# A heating test for the origin of a level splitting

A thermal Hartree–Fock calculation for a half-filled Hubbard dimer at $kT=0.1875\,U$ gives two levels, as far apart as the blue lines in panel (b). If the hopping $t$ is unknown, is it hopping alone that splits them, or also a staggered moment $m$?

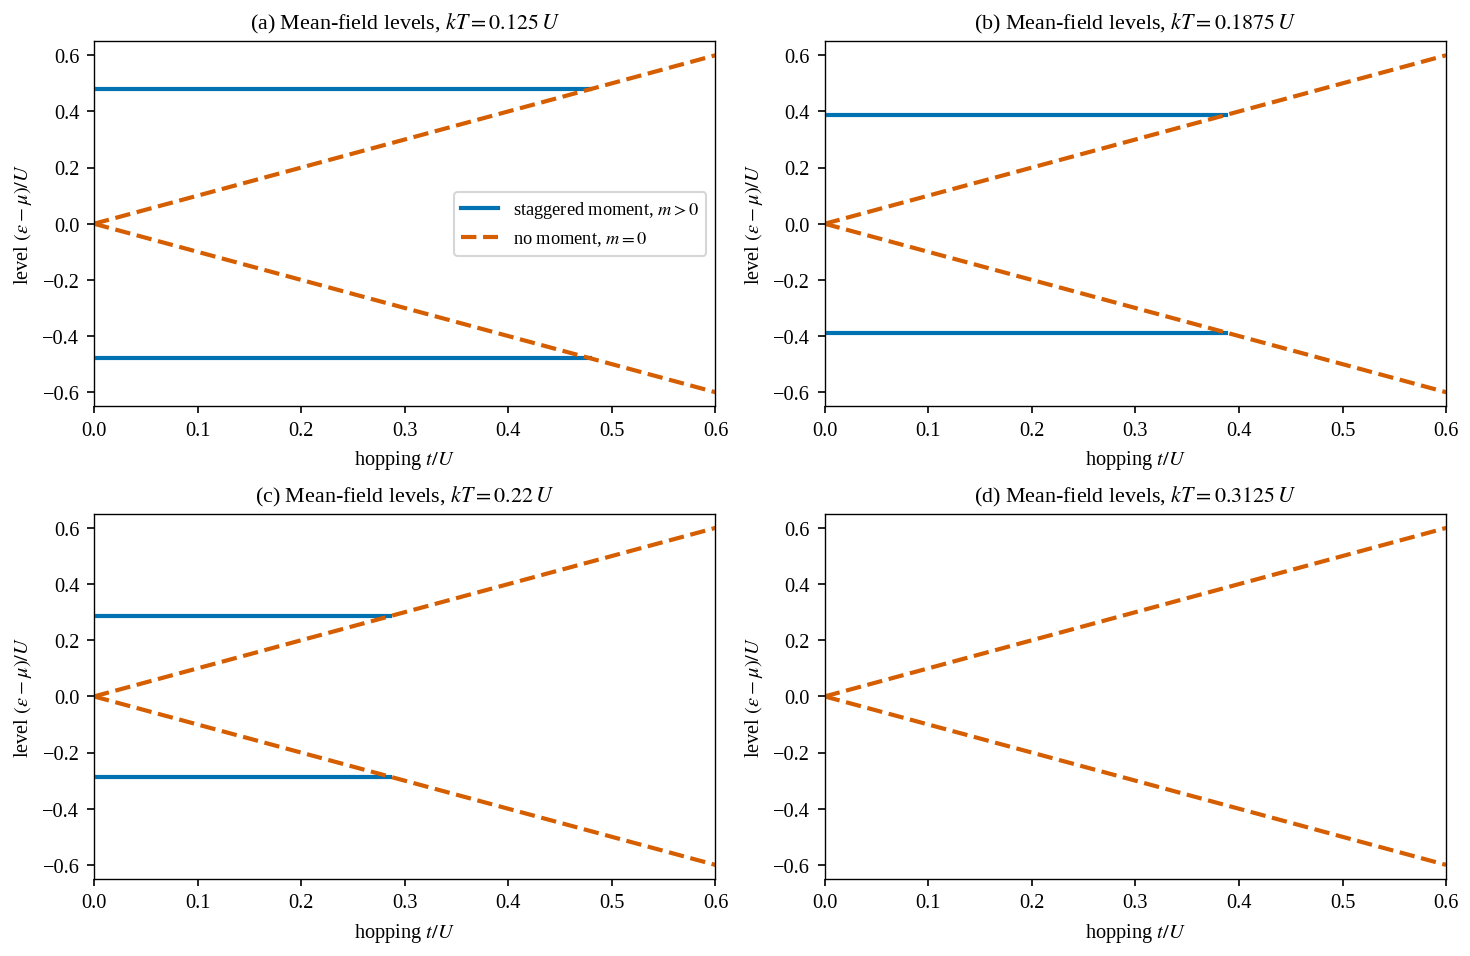

**Figure 1.** Mean-field levels $\varepsilon$ of the two-site model against hopping $t$ at four temperatures $T$. $U$ is the on-site repulsion and $\mu=U/2$ the chemical potential. Blue: opposite spins have occupations $\tfrac12\pm m$ on one site, reversed on the other. Orange: $m=0$.

## Proposed calculation

The levels lie at $\mu\pm R$, with $R^2=t^2+U^2m^2$. Along the blue lines temperature alone fixes $R/U$, so $m$ shrinks as $t$ grows. The spectrum therefore fits the crossing with orange, or any smaller hopping.

Repeat the calculation at the temperature of panel (d), keeping $t$ and $U$ fixed. Only orange remains there, so the splitting must be $2t$. If it is unchanged, hopping alone was responsible; if it has fallen, there was a moment. A fall to $0.6\,U$, for example, gives $t=0.3\,U$ and, with $R$ read from (b), $m\approx0.25$ before heating.

This separates mean-field solutions only: the exact thermal state has no staggered moment.